\section*{Solution: fixed geminal amplitudes from spin projectors}

\subsection*{Premises and conventions}

Atomic units are used. For two electrons at $\mathbf r_1,\mathbf r_2$ put
\begin{equation}
\mathbf r=\mathbf r_1-\mathbf r_2,\qquad \mathbf R=\tfrac12(\mathbf r_1+\mathbf r_2),\qquad r=r_{12}=|\mathbf r| .
\label{coords}
\end{equation}
The operator $P_{12}$ swaps the spatial coordinates and leaves the spins in place. At fixed $\mathbf R$ it acts as $\mathbf r\to-\mathbf r$. The correlation factor is
\begin{equation}
f_{12}=-\frac{e^{-g r}}{g}=-\frac1g+r-\frac{g r^2}{2}+\dots ,\qquad g>0,
\label{f}
\end{equation}
so that $f_{12}'(0)=1$.

Let $\varphi(\mathbf r_1,\mathbf r_2)$ be the spatial factor of one spin component of a pair, for instance $i(1)j(2)$ multiplying $\alpha(1)\beta(2)$. The orbitals $i$ and $j$ may belong to different sets for the two spins. The first-order pair function $u$ of the same spin component obeys
\begin{equation}
\Bigl(-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2+v_1+v_2-\varepsilon\Bigr)u=-\hat Q\,\frac{\varphi}{r},
\qquad \hat Q=(1-O_1)(1-O_2),
\label{pair}
\end{equation}
where $v_1,v_2$ are the one-electron potentials, which may contain exchange and may depend on spin, and $O$ projects on the occupied orbitals of the spin concerned. The premises are:

\begin{enumerate}
\item The point $\mathbf R$ lies away from the nuclei, and the orbitals are twice continuously differentiable there.
\item $u$ is bounded near $r=0$. The functions $\nabla_R^2u$, $(v_1+v_2-\varepsilon)u$ and $(1-\hat Q)(\varphi/r)$ are continuous in $\mathbf r$ at $r=0$.
\item The F12 ansatz is
\begin{equation}
u=Q_{12}f_{12}\,G\,\varphi+k,\qquad G=a+bP_{12},
\label{ansatz}
\end{equation}
where $k$ is a finite sum of orbital products, $a$ and $b$ are numbers, and $Q_{12}$ is a strong-orthogonality projector. What $Q_{12}$ subtracts from $f_{12}G\varphi$ is twice continuously differentiable in $\mathbf r$ at $r=0$.
\end{enumerate}

The task is to find $a$ and $b$ from the s-wave and p-wave cusps, to translate them into amplitudes for opposite-spin and same-spin pairs, and to apply the result to the $\pi\pi$ pair of triplet NH.

\subsection*{(a) Radial equations at coalescence}

From \eqref{coords}, $\nabla_1=\nabla_r+\frac12\nabla_R$ and $\nabla_2=-\nabla_r+\frac12\nabla_R$. The mixed terms cancel in the sum of squares:
\begin{equation}
-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2=-\nabla_r^2-\tfrac14\nabla_R^2 .
\label{kin}
\end{equation}
Inserting this in \eqref{pair} and collecting the continuous terms gives
\begin{equation}
\nabla_r^2u=\frac{\varphi}{r}+s,\qquad
s=-\tfrac14\nabla_R^2u+(v_1+v_2-\varepsilon)u-(1-\hat Q)\frac{\varphi}{r}.
\label{local}
\end{equation}
For any function $q(\mathbf r)$ at fixed $\mathbf R$ define its partial waves
\begin{equation}
q_{lm}(r)=\int Y_{lm}^*(\mathbf n)\,q(r\mathbf n)\,d\Omega ,\qquad \mathbf n=\mathbf r/r .
\label{pw}
\end{equation}
Projection of \eqref{local} yields
\begin{equation}
u_{lm}''+\frac2r u_{lm}'-\frac{l(l+1)}{r^2}u_{lm}=\frac{\varphi_{lm}}{r}+s_{lm}.
\label{rad}
\end{equation}
Because $s$ is continuous, it tends to a constant in all directions as $r\to0$. Hence $s_{00}$ is bounded and $s_{1m}\to0$.

The Taylor expansion of $\varphi$ has a constant term ($l=0$), a linear term ($l=1$) and quadratic terms ($l=0,2$). Therefore
\begin{equation}
\varphi_{00}=\varphi_{00}(0)+O(r^2),\qquad \varphi_{1m}=w_m r+o(r^2),
\label{taylor}
\end{equation}
with $w_m$ fixed by the gradient of $\varphi$ at $r=0$.

\subsection*{(b) The s-wave cusp}

For $l=0$, multiply \eqref{rad} by $r^2$:
\begin{equation}
(r^2u_{00}')'=r\varphi_{00}(0)+O(r^2).
\end{equation}
Integration from $0$ gives $r^2u_{00}'=C+\frac12r^2\varphi_{00}(0)+O(r^3)$. A nonzero $C$ would make $u_{00}$ diverge as $-C/r$, against premise 2. So $C=0$ and
\begin{equation}
u_{00}'(0)=\tfrac12\,\varphi_{00}(0).
\label{s}
\end{equation}

\subsection*{(c) The p-wave cusp}

For $l=1$ put $u_{1m}=r\,y_m(r)$. Then
\begin{equation}
u_{1m}''+\frac2ru_{1m}'-\frac{2}{r^2}u_{1m}=r y_m''+4y_m'=\frac{(r^4y_m')'}{r^3}.
\end{equation}
With \eqref{taylor} and $s_{1m}\to0$, equation \eqref{rad} becomes
\begin{equation}
(r^4y_m')'=r^3\bigl[w_m+o(1)\bigr].
\end{equation}
Integration gives $r^4y_m'=C'+\frac14w_mr^4+o(r^4)$. A nonzero $C'$ would give $u_{1m}\sim-C'/(3r^2)$, which is unbounded. Hence $C'=0$ and
\begin{equation}
\Bigl(\frac{u_{1m}}{r}\Bigr)'\Big|_{0}=\tfrac14\,w_m .
\label{p}
\end{equation}
The slopes $\frac12$ and $\frac14$ thus multiply the leading s-wave and p-wave parts of $\varphi$ itself.

\subsection*{(d) The generator}

Split $\varphi$ into parts that are even and odd under $P_{12}$:
\begin{equation}
\varphi_\pm=\tfrac12(1\pm P_{12})\varphi,\qquad G\varphi=(a+b)\varphi_++(a-b)\varphi_- .
\end{equation}
Since $P_{12}$ acts as $\mathbf r\to-\mathbf r$, the wave $l=0$ comes from $\varphi_+$ and the waves $l=1$ come from $\varphi_-$.

A twice continuously differentiable function obeys the same expansion as \eqref{taylor}. Its $l=0$ part has zero slope at $r=0$, and its $l=1$ part divided by $r$ has zero slope as well. By premises 1 and 3, neither $k$ nor the terms subtracted by $Q_{12}$ contribute to the left sides of \eqref{s} and \eqref{p}. What remains is $f_{12}G\varphi$. Because $f_{12}$ depends on $r$ alone, it multiplies each partial wave:
\begin{align}
u_{00}'(0)&=(a+b)\bigl[f_{12}'(0)\varphi_{00}(0)+f_{12}(0)\varphi_{00}'(0)\bigr]=(a+b)\,\varphi_{00}(0),\\
\Bigl(\frac{u_{1m}}{r}\Bigr)'\Big|_0&=(a-b)\,f_{12}'(0)\,w_m=(a-b)\,w_m .
\end{align}
Here $\varphi_{00}'(0)=0$ and $f_{12}'(0)=1$ were used. Comparison with \eqref{s} and \eqref{p}, required for all $\varphi_{00}(0)$ and $w_m$, gives
\begin{equation}
a+b=\tfrac12,\quad a-b=\tfrac14\quad\Longrightarrow\quad a=\tfrac38,\quad b=\tfrac18 .
\end{equation}
The generator is therefore
\begin{equation}
\boxed{\,G=\tfrac38+\tfrac18P_{12}\,}
\label{G}
\end{equation}
and no amplitude is left to be optimised.

\subsection*{(e) Equivalence with spin projectors}

Let $P^\sigma$ swap the two spins. From $\mathbf S^2=\frac32+2\,\mathbf s_1\!\cdot\mathbf s_2$, the product $\mathbf s_1\!\cdot\mathbf s_2$ equals $-\frac34$ in the singlet and $\frac14$ in the triplet. The singlet spin function is odd and the triplet spin functions are even under $P^\sigma$. It follows that
\begin{equation}
P^\sigma=\tfrac12+2\,\mathbf s_1\!\cdot\mathbf s_2,\qquad
P_S=\tfrac14-\mathbf s_1\!\cdot\mathbf s_2=\tfrac12(1-P^\sigma),\qquad
P_T=\tfrac34+\mathbf s_1\!\cdot\mathbf s_2=\tfrac12(1+P^\sigma).
\end{equation}
The full pair function changes sign when space and spin are swapped together, so $P_{12}P^\sigma=-1$ on it. As $(P^\sigma)^2=1$, this means $P^\sigma=-P_{12}$ on such functions, and
\begin{equation}
P_S=\tfrac12(1+P_{12}),\qquad P_T=\tfrac12(1-P_{12}).
\end{equation}
Consequently
\begin{equation}
\tfrac12P_S+\tfrac14P_T=\bigl(\tfrac14+\tfrac18\bigr)+\bigl(\tfrac14-\tfrac18\bigr)P_{12}=\tfrac38+\tfrac18P_{12}=G .
\label{proj}
\end{equation}
The singlet part of a pair receives $\frac12$ and the triplet part $\frac14$.

\subsection*{(f) Amplitudes for spin-orbital pairs}

\textbf{Opposite spins.} Write the determinant as
\begin{equation}
|i\alpha\,j\beta|=\tfrac1{\sqrt2}\bigl[i(1)j(2)\,\alpha(1)\beta(2)-j(1)i(2)\,\beta(1)\alpha(2)\bigr].
\end{equation}
Swapping the spatial coordinates gives
\begin{equation}
P_{12}|i\alpha\,j\beta|=\tfrac1{\sqrt2}\bigl[j(1)i(2)\,\alpha(1)\beta(2)-i(1)j(2)\,\beta(1)\alpha(2)\bigr]=|j\alpha\,i\beta| ,
\end{equation}
with a plus sign when the $\alpha$ orbital is written first in both determinants. Thus
\begin{equation}
f_{12}G\,|i\alpha\,j\beta|=f_{12}\Bigl(\tfrac38|i\alpha\,j\beta|+\tfrac18|j\alpha\,i\beta|\Bigr).
\label{opp}
\end{equation}
The direct amplitude is $\frac38$ and the exchanged amplitude is $\frac18$. For $i=j$ the two determinants coincide, and the sum is the singlet value $\frac12$.

\textbf{Equal spins.} The spatial factor $i(1)j(2)-j(1)i(2)$ is odd under $P_{12}$, so
\begin{equation}
f_{12}G\,|i\alpha\,j\alpha|=\bigl(\tfrac38-\tfrac18\bigr)f_{12}\,|i\alpha\,j\alpha|=\tfrac14f_{12}\,|i\alpha\,j\alpha| ,
\label{same}
\end{equation}
and likewise for $\beta\beta$.

\textbf{Check of spin symmetry.} In the basis $|i\alpha\,j\beta|$, $|j\alpha\,i\beta|$ with $i\neq j$, the generator is the matrix
\begin{equation}
\mathbf G=\begin{pmatrix}\frac38&\frac18\\[2pt]\frac18&\frac38\end{pmatrix}.
\end{equation}
The difference of the basis functions is the triplet with $M_S=0$ and has eigenvalue $\frac14$. The sum is the singlet and has eigenvalue $\frac12$. The three components $M_S=1,0,-1$ of a triplet pair therefore carry the same amplitude.

\subsection*{(g) Numerical illustration: the $\pi\pi$ pair of triplet NH}

\textbf{Model.} The pair has one electron in $\pi_x$ and one in $\pi_y$, coupled to a triplet. The molecular potential is replaced by an isotropic harmonic well $v=\frac12\omega^2|\mathbf r_i|^2$, and the orbitals are its eigenfunctions
\begin{equation}
\pi_x\propto x\,e^{-\omega|\mathbf r_i|^2/2},\qquad \pi_y\propto y\,e^{-\omega|\mathbf r_i|^2/2}.
\end{equation}
The assumed parameters are $\omega=1$ and $g=0.3$ in atomic units. The perturbation is $1/r$, and $u$ is kept orthogonal to $\varphi$. The energies below are those of this model.

\textbf{Pair density.} With $\mathbf r=(x,y,z)$ and $\mathbf R=(X,Y,Z)$, the antisymmetric product is
\begin{equation}
x_1y_2-y_1x_2=xY-yX ,\qquad |\mathbf r_1|^2+|\mathbf r_2|^2=2R^2+\tfrac12r^2 ,
\end{equation}
so that $\varphi\propto(xY-yX)\,e^{-\omega R^2-\omega r^2/4}$ is a pure p wave in $\mathbf r$. Integrating $\varphi^2$ over $\mathbf R$ and over the angles of $\mathbf r$ leaves the normalised distance distribution
\begin{equation}
p(r)=N r^4e^{-\omega r^2/2},\qquad N=\tfrac13\sqrt{\tfrac2\pi}\;\omega^{5/2},\qquad
\bar e=\Bigl\langle\frac1r\Bigr\rangle=\tfrac23\sqrt{\tfrac{2\omega}{\pi}} .
\end{equation}

\textbf{First-order function of the model.} The radial factor $\chi=r e^{-\omega r^2/4}$ is an eigenfunction of the relative Hamiltonian $-\nabla_r^2+\frac14\omega^2r^2$ for $l=1$, with eigenvalue $\frac52\omega$. For a factor $F(r)$ the product rule gives
\begin{equation}
(H_0-E_0)F\varphi=-\frac{(r^2\chi^2F')'}{r^2\chi^2}\,\varphi=-\frac{(pF')'}{p}\,\varphi .
\label{H0F}
\end{equation}
The first-order equation $(H_0-E_0)F\varphi=-(1/r-\bar e)\varphi$ thus becomes $(pF')'=p(1/r-\bar e)$. For bounded $F\varphi$ the product $pF'$ vanishes at $r=0$, hence $pF'=D$ with
\begin{equation}
D(r)=\int_0^r p(t)\Bigl(\frac1t-\bar e\Bigr)dt
=\bar e\Bigl[1-\operatorname{erf}\!\Bigl(r\sqrt{\tfrac\omega2}\Bigr)-\Bigl(1+\tfrac{\omega r^2}2-\tfrac{Nr^3}\omega-\tfrac{3Nr}{\omega^2}\Bigr)e^{-\omega r^2/2}\Bigr].
\end{equation}
For small $r$, $D=\frac14Nr^4+O(r^5)$ and $p=Nr^4+O(r^6)$. So $F'(0)=\frac14$ for every $\omega$, in agreement with \eqref{same}.

\textbf{Energies.} Insert $u=t\,(f_{12}-\langle f_{12}\rangle)\varphi$ in the Hylleraas functional
\begin{equation}
J[u]=\langle u|H_0-E_0|u\rangle+2\langle u|1/r-\bar e|\varphi\rangle .
\end{equation}
Using \eqref{H0F} and one integration by parts,
\begin{equation}
J(t)=2tV+t^2B,\qquad
V=\Bigl\langle\frac{f_{12}}r\Bigr\rangle-\langle f_{12}\rangle\,\bar e,\qquad
B=\langle f_{12}'^{\,2}\rangle=\langle e^{-2gr}\rangle .
\label{J}
\end{equation}
Since $p(1/r-\bar e)=(pF')'$, a further integration by parts gives $V=-\int_0^\infty pF'f_{12}'\,dr$. The second-order energy is $E_2=-\int_0^\infty pF'^2dr$. Completing the square,
\begin{equation}
J(t)=E_2+\int_0^\infty p\,(F'-t f_{12}')^2dr\;\ge\;E_2 .
\label{bound}
\end{equation}
Quadrature gives $V=-0.0734$, $B=0.303$ and $E_2=-17.82$ m$E_h$. The functional at three amplitudes is:

\begin{center}
\begin{tabular}{lll}
$t$ & origin & $J(t)$ in m$E_h$\\ \hline
$\frac14$ & triplet value, $\frac38-\frac18$ & $-17.78$\\
$\frac38$ & exchanged amplitude omitted & $-12.48$\\
$\frac12$ & singlet value & $2.26$
\end{tabular}
\end{center}

The fixed amplitude $\frac14$ recovers 99.75 per cent of $E_2$ in this model. The minimum of \eqref{J} lies at $t=-V/B=0.243$. The singlet amplitude makes $J$ positive.

The exact derivative $F'(r)$ of the model is compared with $t f_{12}'(r)$ at the three amplitudes of the table, for $\omega=1$ and $g=0.3$ in atomic units. The curve for $t=\frac14$ meets $F'$ towards coalescence and stays close to it as $r$ grows, while those for $\frac38$ and $\frac12$ lie above it over the whole range shown. By \eqref{bound}, the squared gap to $F'$, weighted with $p$, is the energy lost relative to $E_2$.

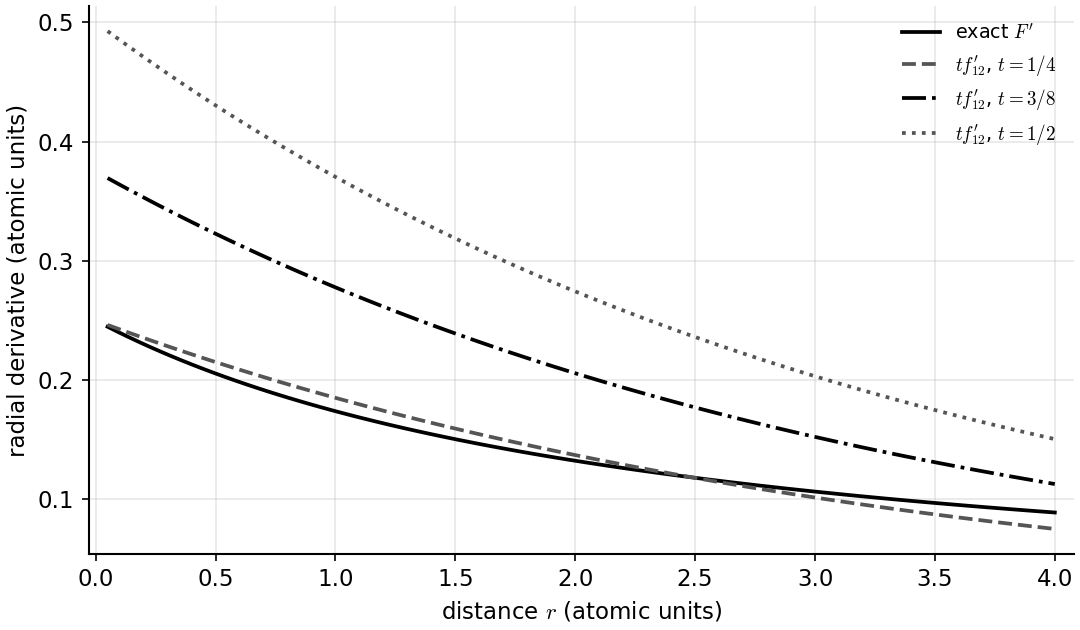

The component $M_S=1$ receives $\frac14$ from \eqref{same}. The component $M_S=0$ receives $\frac38-\frac18=\frac14$ from \eqref{opp}, and hence the same energy. If the exchanged amplitude were omitted, $M_S=0$ would receive $\frac38$ and lie 5.29 m$E_h$ above $M_S=\pm1$. The exchanged amplitude $\frac18$ removes this splitting, so the fixed amplitudes keep the triplet degenerate:
\begin{equation}
J_{M_S=1}=J_{M_S=0}=J_{M_S=-1}=J\bigl(\tfrac14\bigr)=-17.78\ \mathrm{m}E_h .
\end{equation}